# Mapping approach to surface hopping: the classical-path limit and Boltzmann equilibrium

## The dynamics

Two electronic states are coupled to classical nuclei. Coordinates and momenta are mass-weighted, $q_j=\sqrt{M_j}\,Q_j$ and $p_j=P_j/\sqrt{M_j}$, so that $\dot{\mathbf q}=\mathbf p$ and the kinetic energy is $\sum_jP_j^2/2M_j=p^2/2$. In a fixed (diabatic) electronic basis the potential is the real matrix

$$\hat V(\mathbf q)=\bar V+\kappa\,\sigma_z+\Delta\,\sigma_x ,$$

where the $\sigma$ are Pauli matrices and $\bar V,\kappa,\Delta$ are smooth functions of $\mathbf q$. Write $\kappa=V_z\cos\gamma$ and $\Delta=V_z\sin\gamma$ with $V_z\ge0$. The adiabatic energies are $V_\pm=\bar V\pm V_z$, and the surfaces meet where $V_z=0$. Away from such points the eigenvectors and the non-adiabatic coupling vector are

$$|+\rangle=\begin{pmatrix}\cos\frac\gamma2\\ \sin\frac\gamma2\end{pmatrix},\quad |-\rangle=\begin{pmatrix}-\sin\frac\gamma2\\ \cos\frac\gamma2\end{pmatrix},\quad \mathbf d=\langle+|\nabla|-\rangle=-\tfrac12\nabla\gamma .$$

Along a nuclear path, insert $|\psi\rangle=c_+|+\rangle+c_-|-\rangle$ in the Schrödinger equation. Since $\langle-|\nabla|+\rangle=-\mathbf d$, the column $c=(c_+,c_-)^T$ obeys

$$i\hbar\,\dot c=\left[\bar V+V_z\sigma_z+\hbar(\mathbf d\cdot\mathbf p)\,\sigma_y\right]c. \tag{1}$$

The Bloch vector $\mathbf S=c^\dagger\boldsymbol\sigma c$ has unit length, and $|c_\pm|^2=(1\pm S_z)/2$. A circuit that adds $2\pi$ to $\gamma$ reverses both eigenvectors and leaves $\mathbf S$ unchanged. The Pauli commutators turn Eq. (1) into a precession:

$$\dot{\mathbf S}=\mathbf B\times\mathbf S,\qquad \mathbf B=\left(0,\;2\,\mathbf d\cdot\mathbf p,\;2V_z/\hbar\right). \tag{2}$$

Let $w=\mathbf p\cdot\mathbf d/|\mathbf d|$ be the momentum along $\mathbf d$, and $\mathbf p_\perp$ the remainder. The $z$ component of Eq. (2) is

$$\dot S_z=-2|\mathbf d|\,w\,S_x . \tag{3}$$

The mapping approach to surface hopping takes the active surface to be $\operatorname{sgn}S_z$. Within either hemisphere the nuclei feel the force $-\nabla\bar V-\operatorname{sgn}(S_z)\nabla V_z$, which conserves

$$E=\tfrac12p^2+\bar V+V_z\operatorname{sgn}S_z .$$

> **Predict.** When $\mathbf S$ reaches the equator, $w$ is allowed to jump while $\mathbf q$, $\mathbf p_\perp$ and $\mathbf S$ stay fixed. Which new values $w'$ conserve $E$?

A hop changes the potential energy by $\pm2V_z$, and hence $w^2$ by $\mp4V_z$. The rules adopted are

$$w'=\begin{cases}\operatorname{sgn}(w)\sqrt{w^2+4V_z}&\text{from above,}\\ \operatorname{sgn}(w)\sqrt{w^2-4V_z}&\text{from below, }w^2>4V_z,\\ -w&\text{from below, }w^2<4V_z.\end{cases} \tag{4}$$

By Eq. (3), the two rescalings keep the sign of $\dot S_z$, so $\mathbf S$ passes into the other hemisphere. The reflection reverses $\dot S_z$, so $\mathbf S$ returns to the lower one. No random number enters, and the initial point $(\mathbf q,\mathbf p,\mathbf S)$ determines the trajectory.

## The two statements

Integrals over the sphere use the measure $d\mu=d\Omega/2\pi$, which gives each hemisphere measure 1. The unit step function is $h$.

**Statement I.** Prescribe a path $\mathbf q(t)$, independent of $\mathbf S$, on which $V_z>0$. Equation (2) then gives $\mathbf S(t)=\mathsf R\,\mathbf S$, with the same rotation $\mathsf R$ for every initial $\mathbf S$. Let $\theta\in[0,\pi]$ be the angle between $\hat{\mathbf z}$ and $\mathsf R\hat{\mathbf z}$, so that $\cos\theta=\mathsf R_{zz}$. Then

$$C\equiv\int d\mu\;2|S_z|\,h(S_z)\,h\big(S_z(t)\big)=\frac{1+\cos\theta}{2}. \tag{5}$$

> **Predict.** What probability of remaining in $|+\rangle$ does the Schrödinger equation give on the same path?

The state $|+\rangle$ has Bloch vector $\hat{\mathbf z}$, which evolves into $\mathsf R\hat{\mathbf z}$. Its upper-state population is therefore $(1+\cos\theta)/2$, and Eq. (5) says that a weighted count of active surfaces equals the quantum probability. The weight integrates to 1 over the upper hemisphere, so the count on the lower surface is $(1-\cos\theta)/2$. The substitution $\mathbf S\to-\mathbf S$ gives the corresponding results for a start in $|-\rangle$.

**Statement II.** Let the nuclei move on the active surface with the rules (4), and put $\beta=1/k_BT$. The density

$$\rho\propto e^{-\beta E}=\exp\left\{-\beta\left[\tfrac12p^2+\bar V+V_z\operatorname{sgn}S_z\right]\right\} \tag{6}$$

is stationary with respect to $d\mathbf q\,d\mathbf p\,d\mu$.

For this statement we assume that $e^{-\beta V_-}$ is integrable and that the flow is *regular*. This means that, apart from a set of measure zero, trajectories avoid $V_z=0$ and meet the equator finitely often in a finite time, each time with $\dot S_z\ne0$ and away from the threshold $w^2=4V_z$.

## Route A: areas and fluxes

### A1. Find the region that counts

Write $S_z(t)=\mathbf n\cdot\mathbf S$ with $\mathbf n=\mathsf R^T\hat{\mathbf z}$. Then $n_z=\mathsf R_{zz}=\cos\theta$. Turning the axes about $\hat{\mathbf z}$ changes neither the weight nor the measure, so we may take $\mathbf n=(\sin\theta,0,\cos\theta)$.

> **Predict.** What region do the two step functions select, and which polar axis makes its boundaries simple?

They select the overlap of two hemispheres, a lune whose tips lie on the $y$ axis. With that axis as the pole,

$$\mathbf S=(\sin\chi\sin\psi,\;\cos\chi,\;\sin\chi\cos\psi),\qquad d\Omega=\sin\chi\,d\chi\,d\psi .$$

In these angles $S_z=\sin\chi\cos\psi$ and $\mathbf n\cdot\mathbf S=\sin\chi\cos(\psi-\theta)$. Both are positive for $0<\chi<\pi$ and $\theta-\pi/2<\psi<\pi/2$.

### A2. Integrate over the lune

> **Predict.** Would counting the points of the lune without a weight give the quantum probability?

The lune has opening angle $\pi-\theta$ and area $2(\pi-\theta)$. The unweighted count is thus

$$C_0=1-\theta/\pi , \tag{7}$$

which is linear in $\theta$ instead of $\cos\theta$. With the weight $2S_z$ the integral factorises:

$$C=\frac1\pi\int_0^\pi\sin^2\chi\,d\chi\int_{\theta-\pi/2}^{\pi/2}\cos\psi\,d\psi=\frac1\pi\cdot\frac\pi2\,(1+\cos\theta).$$

This proves Statement I.

### A3. Follow the flow inside a hemisphere

Now release the nuclei. The velocity $\dot{\mathbf q}$ does not depend on $\mathbf q$, and the force does not depend on $\mathbf p$. At given $\mathbf q$ and $\mathbf p$, Eq. (2) rotates the sphere rigidly. The flow therefore has zero divergence within each hemisphere. It also conserves $E$, so by Liouville's theorem it transports the density (6) unchanged between encounters with the equator.

> **Predict.** A hop has $dw'/dw=w/w'$, so it stretches or compresses an interval of momentum. How can it still preserve the density?

The probability carried through a surface is the density times the area element times the normal velocity, and the hop changes that velocity too.

### A4. Match the fluxes at the equator

Use $d\Omega=dS_z\,d\varphi$, with $\varphi$ the azimuth about $\hat{\mathbf z}$. By Eq. (3), the probability reaching an element of the equator per unit time is

$$dJ=\rho\,|\dot S_z|\,\frac{d\varphi}{2\pi}\,d\mathbf q\,d\mathbf p_\perp dw=\rho\,|w|\,dw\;\frac{|\mathbf d||S_x|}{\pi}\,d\varphi\,d\mathbf q\,d\mathbf p_\perp .$$

A hop or reflection leaves $\mathbf q$, $\mathbf p_\perp$ and $\varphi$ fixed. In each branch of Eq. (4), $w'^2-w^2$ is a constant at fixed $\mathbf q$, so

$$|w'|\,|dw'|=|w|\,|dw| .$$

Conservation of $E$ gives $\rho'=\rho$. Each arriving element therefore delivers the flux that the density (6) requires in the element it is sent to.

> **Predict.** Is every departing element supplied, and is any supplied twice?

Fix a point on the equator with $S_x\neq0$. The sign of $w'$ then decides which hemisphere a trajectory departs into, and there are three cases.

| Departure | Source |
|---|---|
| Upward, any $\lvert w'\rvert>0$ | Hop from below with $w^2=w'^2+4V_z$ |
| Downward, $w'^2>4V_z$ | Hop from above with $w^2=w'^2-4V_z$ |
| Downward, $w'^2<4V_z$ | Reflection from below with $w=-w'$ |

Every departure has one source. The reflections fill the range of slow downward departures that hops from above cannot reach. The equator thus neither gains nor loses probability in any element, and with step A3 this proves Statement II.

Integrating over $|w|$, with the common factors dropped, shows that the total upward and downward hopping fluxes are equal:

$$\int_{2\sqrt{V_z}}^\infty w\,e^{-\beta(w^2/2-V_z)}\,dw=\frac{e^{-\beta V_z}}{\beta}=\int_0^\infty w\,e^{-\beta(w^2/2+V_z)}\,dw .$$

## Route B: harmonics and a continuous flow

### B1. Expand in Legendre polynomials

The integrand of Eq. (5) is the product of $W(S_z)=2|S_z|h(S_z)$ and $h(\mathbf n\cdot\mathbf S)$, where $\mathbf n=\mathsf R^T\hat{\mathbf z}$ makes the angle $\theta$ with $\hat{\mathbf z}$. Both factors are square-integrable. On $-1\le x\le1$ expand

$$W(x)=\sum_l a_lP_l(x),\qquad h(x)=\sum_l b_lP_l(x),$$

where $P_l$ is the Legendre polynomial of degree $l$. The addition theorem and the orthogonality of spherical harmonics give

$$\int d\mu\;P_l(S_z)\,P_m(\mathbf n\cdot\mathbf S)=\frac{2\,\delta_{lm}}{2l+1}P_l(\cos\theta).$$

By Parseval's theorem,

$$C=\sum_{l=0}^\infty\frac{2\,a_lb_l}{2l+1}\,P_l(\cos\theta). \tag{8}$$

> **Predict.** The weight has a kink and the step has a jump, so neither series terminates. Use parity to decide which products $a_lb_l$ survive.

### B2. Separate even and odd parts

The weight is $W=|x|+x$. Its odd part is $P_1$, so $a_1=1$ and $a_l=0$ for odd $l\ge3$. Its mean over the interval is $a_0=1/2$.

The step is $h=\frac12+\frac12\operatorname{sgn}x$. Its even part is constant, so $b_0=1/2$ and $b_l=0$ for even $l\ge2$. For $l\ge1$, the identity $(2l+1)P_l=P'_{l+1}-P'_{l-1}$ gives

$$b_l=\frac{2l+1}{2}\int_0^1P_l\,dx=\frac{P_{l-1}(0)-P_{l+1}(0)}{2},$$

and in particular $b_1=3/4$. For every $l\ge2$ one of the two coefficients vanishes, which leaves

$$C=2\cdot\frac12\cdot\frac12+\frac23\cdot1\cdot\frac34\cos\theta=\frac{1+\cos\theta}{2}.$$

This proves Statement I.

> **Predict.** Could another square-integrable weight $W(S_z)$, vanishing on the lower hemisphere, give the same result for all $\theta$?

For odd $l$, the values $P_{l-1}(0)$ and $P_{l+1}(0)$ are nonzero and opposite in sign, so $b_l\ne0$. Matching Eq. (8) to Eq. (5) then forces $a_1=1$ and $a_l=0$ for odd $l\ge3$, which means $W(x)-W(-x)=2x$. For $x>0$ the second term is zero, and $W(x)=2x$. The weight is unique within this class.

### B3. Replace the step by a ramp

For Statement II, set the rules (4) aside. Choose $0<\epsilon<1$ and replace $\operatorname{sgn}S_z$ by the continuous function

$$f(S_z)=\begin{cases}S_z/\epsilon&|S_z|<\epsilon,\\ \operatorname{sgn}S_z&|S_z|\ge\epsilon.\end{cases}$$

Keep $\dot{\mathbf q}=\mathbf p$ and Eq. (2), and define $E_\epsilon=p^2/2+\bar V+V_zf(S_z)$.

> **Predict.** Which force conserves $E_\epsilon$, and in which direction does its new term point?

Differentiate with the help of Eq. (3):

$$\dot E_\epsilon=\mathbf p\cdot\left[\dot{\mathbf p}+\nabla\bar V+f\,\nabla V_z-2V_zf'S_x\,\mathbf d\right].$$

We make this vanish by choosing

$$\dot{\mathbf p}=-\nabla\bar V-f\,\nabla V_z+2V_zf'S_x\,\mathbf d . \tag{9}$$

The new term points along $\mathbf d$ and acts within the layer $|S_z|<\epsilon$.

The force (9) is independent of $\mathbf p$, the velocity is independent of $\mathbf q$, and the spin motion is a rigid rotation. The phase-space velocity $\mathbf v$ is therefore free of divergence inside and outside the layer. At the edges of the layer its normal component $\dot S_z$ is continuous, so the edges are not sources. For $\rho_\epsilon\propto e^{-\beta E_\epsilon}$ the continuity equation reads

$$\frac{\partial\rho_\epsilon}{\partial t}=-\rho_\epsilon\operatorname{div}\mathbf v+\beta\rho_\epsilon\dot E_\epsilon=0 .$$

Thus $\rho_\epsilon$ is stationary for every $\epsilon$.

### B4. Make the ramp steep

Inside the layer use the variables $u=S_z/\epsilon$ and $\tau=t/\epsilon$, with $t$ measured from entry. Over a finite interval of $\tau$, the changes of $\mathbf q$, $\mathbf p_\perp$, $S_x$ and $S_y$ are of order $\epsilon$. As $\epsilon\to0$, both $V_z$ and $g=2|\mathbf d|S_x$ become constants, and Eqs. (3) and (9) reduce to

$$\frac{du}{d\tau}=-g\,w,\qquad \frac{dw}{d\tau}=g\,V_z .$$

> **Predict.** These equations describe uniform acceleration in $u$. What happens to a trajectory that enters at $u=-1$ with a small $|w|$?

With entry values $u_0$ and $w_0$, the solution is

$$w=w_0+gV_z\tau,\qquad u=u_0-gw_0\tau-\tfrac12g^2V_z\tau^2 ,$$

and $w^2/2+V_zu$ is constant along it.

Entry from below has $u_0=-1$ and $gw_0<0$. The parabola peaks where $w=0$, at $u=-1+w_0^2/2V_z$.

- If $w_0^2>4V_z$, the trajectory reaches $u=1$ before $w$ changes sign. It leaves with $w^2=w_0^2-4V_z$.
- If $w_0^2<4V_z$, it turns inside the layer. It returns to $u=-1$ at $\tau=-2w_0/gV_z$, with $w=-w_0$.

Entry from above has $u_0=1$ and $gw_0>0$. Now $|w|$ grows, and the trajectory leaves at $u=-1$ with its sign of $w$ unchanged and $w^2=w_0^2+4V_z$.

The time spent in the layer is of order $\epsilon$ in all three cases. The single force (9) thus produces all three rules (4) in the limit.

### B5. Carry stationarity to the limit

Let $X=(\mathbf q,\mathbf p,\mathbf S)$, and let $X_\epsilon(t)$ be the ramp trajectory that starts at $X$. For any bounded continuous function $A$, stationarity means

$$\int dX\,e^{-\beta E_\epsilon(X)}A\big(X_\epsilon(t)\big)=\int dX\,e^{-\beta E_\epsilon(X)}A(X).$$

By regularity and step B4, $X_\epsilon(t)$ tends to the hopping trajectory $X(t)$ for almost every $X$. Also $E_\epsilon\to E$ wherever $S_z\ne0$. Because $|f|\le1$, the exponential is bounded by the integrable function $e^{-\beta(p^2/2+V_-)}$. The dominated convergence theorem gives the same equality with $E$ and $X(t)$, which proves Statement II.

## Applying both statements to a 24-mode model

Take a model point defect in a semiconductor, with two electronic states, 23 tuning modes and one coupling mode:

$$\bar V=\frac12\sum_{j=1}^{24}\omega_j^2q_j^2,\qquad \kappa=\kappa_0+\sqrt{\frac{\Lambda}{23}}\sum_{j=1}^{23}\omega_jq_j,\qquad \Delta=\sqrt\Lambda\,\omega_{24}q_{24}.$$

The frequencies $\omega_j$ are any positive values. The assumed parameters are $\kappa_0$ = 30 meV and $\Lambda$ = 40 meV, and the results below belong to this model. The surfaces meet in a conical intersection at $\kappa=\Delta=0$.

### A prescribed loop

Drive the nuclei around the intersection so that $\kappa=r\cos\nu t$ and $\Delta=r\sin\nu t$. The assumed values $r$ = 20 meV and $\hbar\nu$ = 30 meV give a period of 138 fs.

> **Predict.** How does $\mathbf B$ vary around this loop?

Here $V_z=r$ and $\mathbf d\cdot\mathbf p=-\dot\gamma/2=-\nu/2$, so $\mathbf B=(0,-\nu,2r/\hbar)$ is constant. Rotation about this axis through the angle $Bt$, with $B=|\mathbf B|$, gives

$$\cos\theta=1-\frac{2\nu^2}{B^2}\sin^2\frac{Bt}{2}.$$

The table compares Eqs. (5) and (7) with $|c_+|^2$, obtained by exponentiating the matrix in Eq. (1) for a start in $|+\rangle$.

| Fraction of loop | $\theta$ (rad) | $C$ | $\lvert c_+\rvert^2$ | $C_0$ |
|---|---|---|---|---|
| 1/4 | 1.24 | 0.664 | 0.664 | 0.606 |
| 1/2 | 0.609 | 0.910 | 0.910 | 0.806 |
| 1 | 1.09 | 0.730 | 0.730 | 0.652 |

The weighted count equals the quantum population in each row, while the unweighted count falls below it.

The upper-state population given by each count, Eqs. (5) and (7), is plotted over the whole range of $\theta$, with the three tabulated values of $|c_+|^2$ for $r$ = 20 meV and $\hbar\nu$ = 30 meV as points on the weighted curve. The two counts agree only at $\theta=0$, $\pi/2$ and $\pi$. The unweighted count is too small between $0$ and $\pi/2$, where the three points lie, and too large between $\pi/2$ and $\pi$.

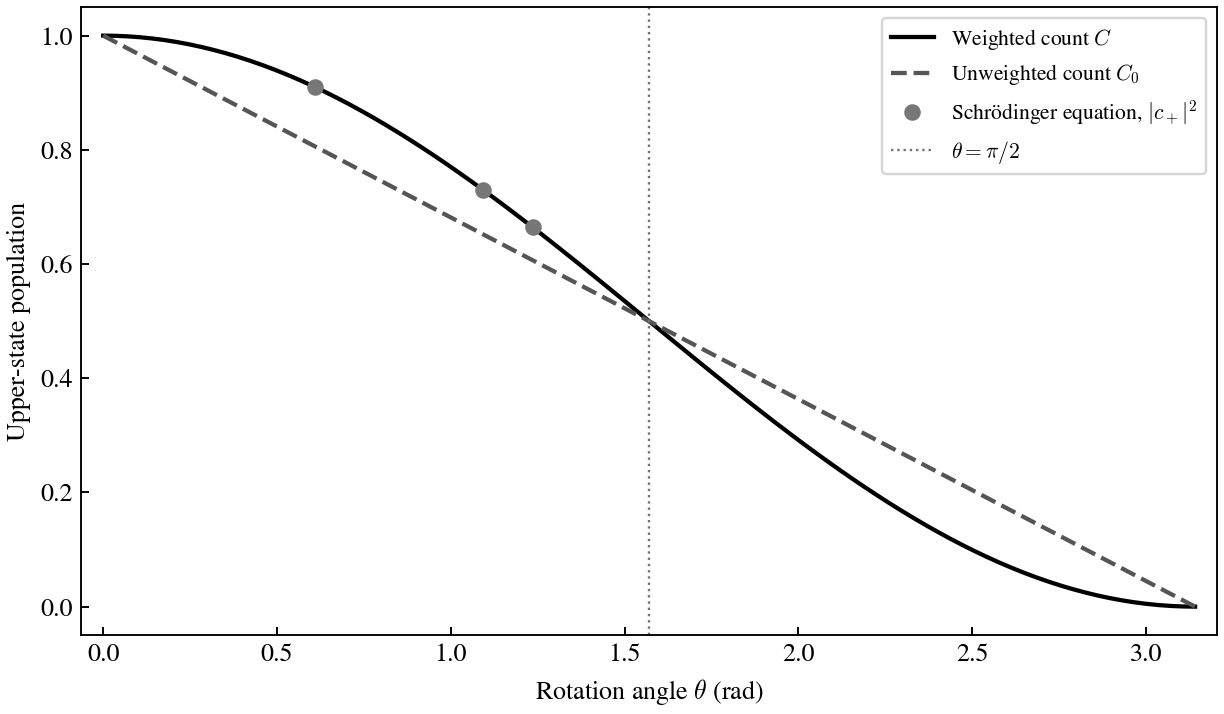

### The stationary populations

Integrate Eq. (6) over $\mathbf p$ and $\mathbf S$. The momentum integral is common to both hemispheres, and each has measure 1. The fraction of trajectories on each surface is therefore its Boltzmann population for classical nuclei:

$$\Pi_\pm=\frac{Z_\pm}{Z_++Z_-},\qquad Z_\pm=\int d\mathbf q\;e^{-\beta V_\pm}.$$

> **Predict.** Do these populations depend on the 24 frequencies?

Under the factor $e^{-\beta\bar V}$, the products $\omega_jq_j$ are independent Gaussian variables with mean zero and variance $k_BT$. Hence $\kappa$ and $\Delta$ are independent Gaussians with means $\kappa_0$ and 0 and a common variance $s^2=\Lambda k_BT$. The frequencies drop out at fixed $\Lambda$.

In the polar coordinates $(V_z,\gamma)$, the integral over $\gamma$ gives $2\pi I_0(\kappa_0V_z/s^2)$, where $I_0$ is the modified Bessel function. With $x=V_z/s$,

$$Z_\pm\propto\int_0^\infty x\,e^{-x^2/2\,\mp\,\beta sx}\,I_0(\kappa_0x/s)\,dx .$$

At 300 K, $s$ = 32.2 meV and $\Pi_+$ = 0.0197. This is smaller than the population $1/(1+e^{2\beta\kappa_0})$ = 0.0894 for nuclei clamped at $\mathbf q=0$.

## What each route assumes

**Shared premises.** Both routes use two electronic states, a real potential matrix, classical nuclei and the precession (2). For Statement I both need a prescribed path with $V_z>0$, so that one rotation $\mathsf R$ serves the whole sphere. For Statement II both need the regular flow and an integrable $e^{-\beta V_-}$, and both count trajectories without the weight $2|S_z|$.

**Route A** takes the weight as given and uses the geometry of two overlapping hemispheres. It also takes the rules (4) as given. Its flux argument rests on three properties: $E$ is conserved, arrivals and departures correspond one to one, and the momentum component that jumps is the one to which $\dot S_z$ is proportional. The last property is where the direction $\mathbf d$ enters. No limit of flows is taken.

**Route B** uses square-integrability and the addition theorem, and it obtains the uniqueness of the weight among functions of $S_z$ confined to the starting hemisphere. It assumes the ramp and the force (9), which is a choice because a term perpendicular to $\mathbf p$ would also conserve $E_\epsilon$. From these it derives the rescaling and the reflection. It needs regularity to pass to the limit $\epsilon\to0$.

**What follows from either.** The exponential form of $\rho$ enters through its dependence on the conserved energy and through its integrability. Since each trajectory keeps its energy, an ensemble keeps its initial distribution of $E$. Statement II therefore takes the thermal preparation as its premise: an ensemble drawn from Eq. (6) has the populations $\Pi_\pm$ at every later time.